QUESTION

When does the Si MOSFET in a GaN cascode avalanche at turn-off, and how much capacitance prevents it?

I have a 650 V normally-on GaN MIS-HEMT in cascode with a 30 V Si MOSFET, and the pair blocks 400 V after turn-off. The node between the two transistors floats once both channels are off, so its voltage must be set by capacitances. Which charge ends up where? What is the condition for the Si device to avalanche, and how do I get from it the smallest capacitor that I must add across the Si device? Please start from stated premises, because I want to see where each capacitance enters.

ANSWER

Once the GaN channel has pinched off, at a middle-node voltage of |V_th|, the middle node is charged further through the drain-source capacitance of the GaN transistor. The Si device avalanches if that charge, evaluated with the middle node at the avalanche voltage, is more than the capacitances from the middle node to ground can absorb on the way from |V_th| to the avalanche voltage. Here is the derivation.

1. Circuit, symbols and premises

Call the source of the Si MOSFET S and measure all potentials from it. The middle node M is the drain of the Si MOSFET and also the source of the GaN transistor. The GaN drain is D. The GaN gate is tied to S. Write V_M and V_D for the potentials of M and D, and V_t = |V_th| for the magnitude of the negative GaN threshold voltage.

The capacitances are:

• C_oss,Si, the output capacitance of the Si MOSFET. It is the sum of its drain-source and gate-drain capacitances, since the Si gate is held at the potential of S.
• C_gs, the gate-source capacitance of the GaN transistor. Its gate is at S and its source is at M, so it also lies between M and S.
• C_x, a capacitor added between M and S. It may be zero.
• C_ds(v), the drain-source capacitance of the GaN transistor, between D and M. It may depend on the voltage v across it.
• C_gd, the gate-drain capacitance of the GaN transistor, between D and S.

The first three are in parallel, so define

C = C_oss,Si + C_gs + C_x.

The charge of the GaN drain-source capacitance at a voltage u = V_D − V_M is

Q_ds(u) = ∫₀ᵘ C_ds(v) dv.   (1)

The premises are:

(a) The Si channel is off during the whole process. Leakage currents and stray inductances are left out.
(b) The GaN channel is an ideal switch. It conducts without voltage drop while its gate-source voltage is above −V_t, and it is open otherwise.
(c) Each capacitance is a two-terminal element whose charge depends on its own voltage alone. C is constant (section 7 lifts this), and C_ds is positive.
(d) The drain potential V_D rises steadily to its final value V_bus.
(e) The Si MOSFET carries no avalanche current below the voltage V_av and holds V_M at V_av when it avalanches. The voltages are ordered as V_t < V_av < V_bus.

2. Up to pinch-off

The GaN gate is at potential zero and its source is at V_M, so its gate-source voltage is −V_M. By premise (b) the channel conducts as long as V_M < V_t.

During this stage the load current flows through the GaN channel into M and charges C. There is no voltage drop across the channel, so V_D = V_M and Q_ds = 0. The stage ends when V_M reaches V_t. At that instant

V_M = V_t,  V_D = V_t,  Q_ds = 0.   (2)

These are the initial conditions for everything that follows. The added capacitor C_x is also charged to V_t at this instant, and this part of its charge came through the channel.

3. After pinch-off: current balance at the middle node

Both channels are now open. Current can enter M through C_ds alone. It can leave M into C, or through the Si junction as an avalanche current i_av ≥ 0. Kirchhoff's current law at M reads

d/dt Q_ds(V_D − V_M) = C dV_M/dt + i_av.   (3)

The capacitance C_gd does not appear, because it connects D to S and has no terminal at M. The load current has to charge it as well, but that share bypasses the middle node. The charge needed here is therefore that of C_ds, and not that of the total output capacitance C_ds + C_gd of the GaN transistor.

Consider first the time before any avalanche, with i_av = 0. Carrying out the derivative on the left gives

C_ds (dV_D/dt − dV_M/dt) = C dV_M/dt,

and therefore

dV_M/dV_D = C_ds / (C + C_ds).   (4)

This ratio lies between 0 and 1, which has two consequences. First, V_M rises with V_D, so it stays above V_t and the GaN channel stays open-circuited; the assumption behind equation (3) is consistent. Second, V_D rises faster than V_M, so the voltage u = V_D − V_M across the GaN transistor also rises.

4. The charge balance

Integrate equation (3) over time from the instant of pinch-off to the end of the drain rise, with i_av = 0. The initial values are those of (2), and the final drain potential is V_bus:

C (V_M − V_t) = Q_ds(V_bus − V_M).   (5)

Here V_M is the final potential of the middle node. Neither the load current nor the duration of the rise is left in the result: both sides of (3) were total time derivatives, so the end points alone matter.

In words, the charge that passed through C_ds into M is the charge by which C was filled above its value at pinch-off. V_M occurs on both sides, because a higher middle node leaves less voltage across the GaN transistor.

A special case shows the structure. If C_ds has a constant value C_d, then Q_ds(u) = C_d u, and (5) gives

V_M = (C V_t + C_d V_bus) / (C + C_d).

This is the capacitive divider, started from V_t instead of zero. It also follows from (4), whose right side is then constant, by integrating V_D from V_t to V_bus.

5. The avalanche condition

To compare the solution of (5) with V_av, one need not solve the equation. Define

F(V) = C (V − V_t) − Q_ds(V_bus − V).

Its derivative is

F′(V) = C + C_ds(V_bus − V) > 0,

where the second term is positive because the argument of Q_ds falls as V rises. So F increases. At the two ends of the range,

F(V_t) = −Q_ds(V_bus − V_t) < 0,
F(V_bus) = C (V_bus − V_t) > 0.

Thus F has one zero V* between V_t and V_bus, and V* is the final potential that the middle node would take if the Si device did not avalanche.

Since F increases, V* lies above V_av if and only if F(V_av) < 0. Written out, the Si MOSFET avalanches if and only if

Q_ds(V_bus − V_av) > C (V_av − V_t).   (6)

The left side is the charge that C_ds delivers when the middle node stands at V_av. The right side is the charge that C can take up between pinch-off and avalanche. If the two are equal, V_M just arrives at V_av and no avalanche charge flows.

6. The minimum added capacitance

Avalanche is avoided if (6) is not fulfilled. Insert C = C_oss,Si + C_gs + C_x and solve for C_x. Dividing by V_av − V_t keeps the direction of the inequality, since this difference is positive:

C_x ≥ C_x,min = Q_ds(V_bus − V_av) / (V_av − V_t) − C_oss,Si − C_gs.   (7)

If the right side is zero or negative, no added capacitor is needed.

The argument of Q_ds in (7) deserves care. Suppose that one solves (5) without the added capacitor, finds a value V* above V_av, and puts the charge Q_ds(V_bus − V*) into (7). This charge is smaller than Q_ds(V_bus − V_av), because V_bus − V* is smaller than V_bus − V_av. The capacitor obtained is then too small. With a sufficient capacitor the middle node ends lower, more voltage is left across the GaN transistor, and C_ds delivers more charge.

A second error arises if Q_ds is replaced by the product of the voltage and the capacitance at that voltage. If C_ds falls with voltage, its average between 0 and u is larger than its end value C_ds(u), so

Q_ds(u) > u C_ds(u).

The product again gives too small a capacitor.

Equation (7) also shows what the threshold voltage does. With V_av fixed and V_t approaching it from below, the numerator stays fixed while the denominator goes to zero, so the required capacitance grows without bound.

7. Three premises relaxed

Voltage-dependent capacitances to ground. Let Q_Si(V) be the charge of the Si output capacitance at V_M = V, increasing with V. Integrating (3) then gives Q_Si(V_M) − Q_Si(V_t) in place of C_oss,Si (V_M − V_t). The function F still increases, so the argument of section 5 goes through. Conditions (6) and (7) keep their form if C_oss,Si is read as the charge-equivalent value

C_oss,Si = [Q_Si(V_av) − Q_Si(V_t)] / (V_av − V_t).

The interval runs from V_t to V_av and does not start at zero. The same replacement serves for C_gs.

Drain voltage already present at pinch-off. Suppose that the GaN transistor carries a voltage V_1 > 0 when its channel opens. The initial charge is then Q_ds(V_1), and the integral of (3) becomes

C (V_M − V_t) = Q_ds(V_bus − V_M) − Q_ds(V_1).

At any given V_M, the charge delivered to M is smaller by Q_ds(V_1). A capacitor chosen from (7) is therefore still sufficient.

Drain overshoot. If V_D rises steadily to a peak V_pk above V_bus, equation (4) puts the highest V_M at this peak. Then V_pk takes the place of V_bus in (6) and (7), and the required capacitance increases.

8. What the avalanche takes up if the capacitor is missing

Suppose that (6) holds. The middle node reaches V_av before the drain has reached V_bus. At that moment the voltage u_a across the GaN transistor satisfies

Q_ds(u_a) = C (V_av − V_t).   (8)

From then on V_M stays at V_av, so dV_M/dt = 0, and (3) reduces to

i_av = C_ds dV_D/dt > 0.

The avalanche current thus lasts until the drain rise ends. Its charge is the rest of the charge delivered by C_ds:

Q_av = Q_ds(V_bus − V_av) − C (V_av − V_t).   (9)

This charge flows from M to S across the voltage V_av, so the energy dissipated in the Si device at each turn-off is

E_av = V_av Q_av.   (10)

An energy balance confirms this. Charge dQ_ds arrives at M at the potential V_M, so the energy delivered to the elements between M and S is ∫ V_M dQ_ds. Before avalanche dQ_ds = C dV_M, and this part is C (V_av² − V_t²)/2, which is stored in C. During avalanche V_M = V_av, and this part is V_av Q_av, which is dissipated.

Comparing (9), taken without an added capacitor, with (7) gives

Q_av = C_x,min (V_av − V_t).

The minimum capacitor takes up, between V_t and V_av, just the charge that would otherwise pass through the avalanching junction.

9. A closed solution for a model capacitance

For numbers one needs a function C_ds(v). I take the assumed model

C_ds(v) = C₀ / √(1 + v/V₀),

with two parameters C₀ and V₀. It falls with voltage. Integration according to (1) gives

Q_ds(u) = 2 C₀ V₀ [√(1 + u/V₀) − 1].   (11)

With this function, (5) can be solved for V_M. Introduce

s = √(1 + (V_bus − V_M)/V₀),  so that  V_M = V_bus − V₀ (s² − 1).

Inserting both into (5) gives

C [V_bus − V_t − V₀ (s² − 1)] = 2 C₀ V₀ (s − 1).

Divide by C V₀ and write ρ = C₀/C:

s² + 2ρ s − 2ρ − 1 − (V_bus − V_t)/V₀ = 0.

The root with positive s is

s = −ρ + √[(1 + ρ)² + (V_bus − V_t)/V₀].   (12)

The square root is larger than 1 + ρ, so s > 1 and V_M < V_bus, as required.

The onset of avalanche follows from (8) and (11):

u_a = V₀ { [1 + C (V_av − V_t)/(2 C₀ V₀)]² − 1 }.   (13)

10. Numerical illustration

Take the 650 V GaN MIS-HEMT with the 30 V Si MOSFET and V_bus = 400 V. The following values are assumed parameters of a model pair, so the results are those of the model:

V_t = 20 V
V_av = 30 V (set equal to the voltage rating of the Si device)
C_oss,Si = 500 pF (charge-equivalent value between V_t and V_av)
C_gs = 100 pF
C₀ = 200 pF
V₀ = 10 V

Is there avalanche without an added capacitor? With V_M at V_av, the voltage across the GaN transistor is V_bus − V_av = 370 V. Equation (11) gives the delivered charge

Q_ds(V_bus − V_av) = 20.7 nC.

The capacitances to ground are C = C_oss,Si + C_gs = 600 pF. Between V_t and V_av they take up

C (V_av − V_t) = 6.0 nC.

The delivered charge is larger, so by (6) the Si device avalanches. Without a clamp, (12) would put the middle node at V* = 53.2 V, above V_av.

When does it start, and what does it dissipate? Equation (13) gives u_a = 52.5 V. Avalanche begins when the drain has reached V_av + u_a = 82.5 V, and it continues until the drain arrives at V_bus. By (9) and (10) the avalanche charge is 14.7 nC and the dissipated energy is 440 nJ per turn-off.

Which capacitor prevents it? Equation (7) gives

C_x,min = 1.47 nF.

The two errors described in section 6 can be put into numbers:

• The charge at the unclamped solution V* gives a capacitor of 1.39 nF. With it, (12) gives an unclamped middle-node potential of 30.4 V.
• The capacitance at 370 V, multiplied by this voltage, gives a capacitor of 0.600 nF. With it, the unclamped potential is 37.0 V.

Both potentials exceed V_av, so the Si device would still avalanche in either case.

The unclamped middle-node potential V* falls as C_x increases, steeply at first and then more slowly, and it crosses V_av at C_x,min = 1.47 nF. The figure shows V* from (12) against C_x, with V_bus = 400 V, V_t = 20 V and the other model parameters held at the values listed above. To the left of the crossing the real Si device avalanches and holds the node at V_av.

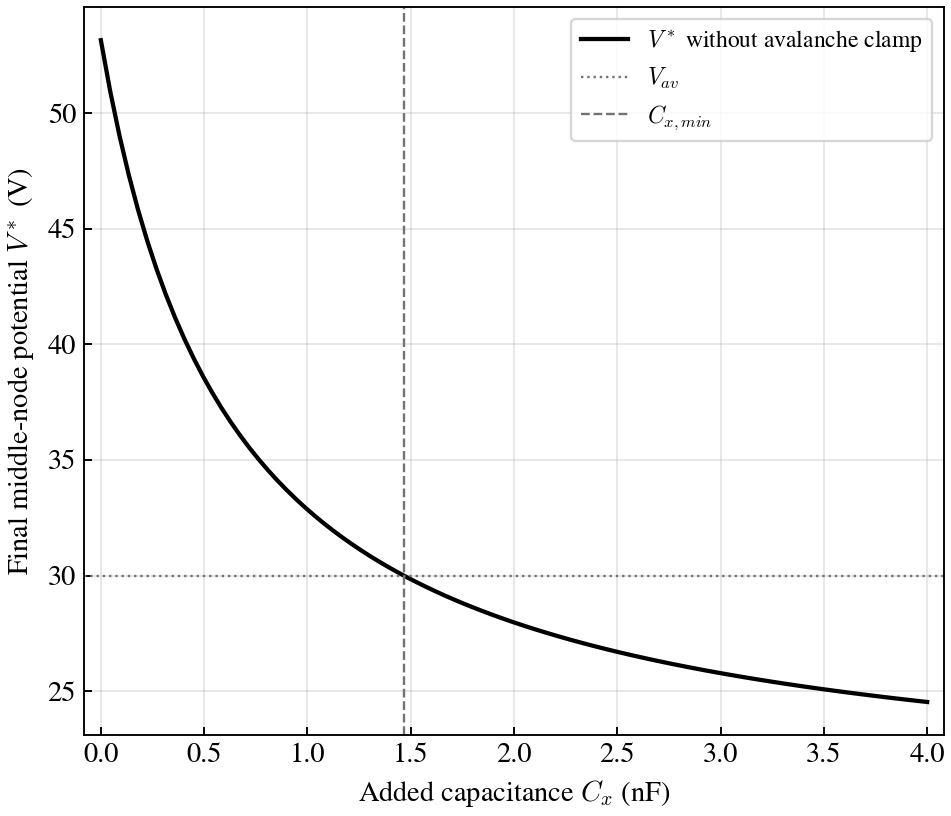

Now choose C_x = 2 nF, which is above the minimum. Then C = 2.60 nF, and (12) gives the final potential

V_M = 28.0 V.

This is below V_av = 30 V, so the Si MOSFET does not avalanche. The GaN transistor blocks the remaining V_bus − V_M = 372 V, which is below its rating of 650 V.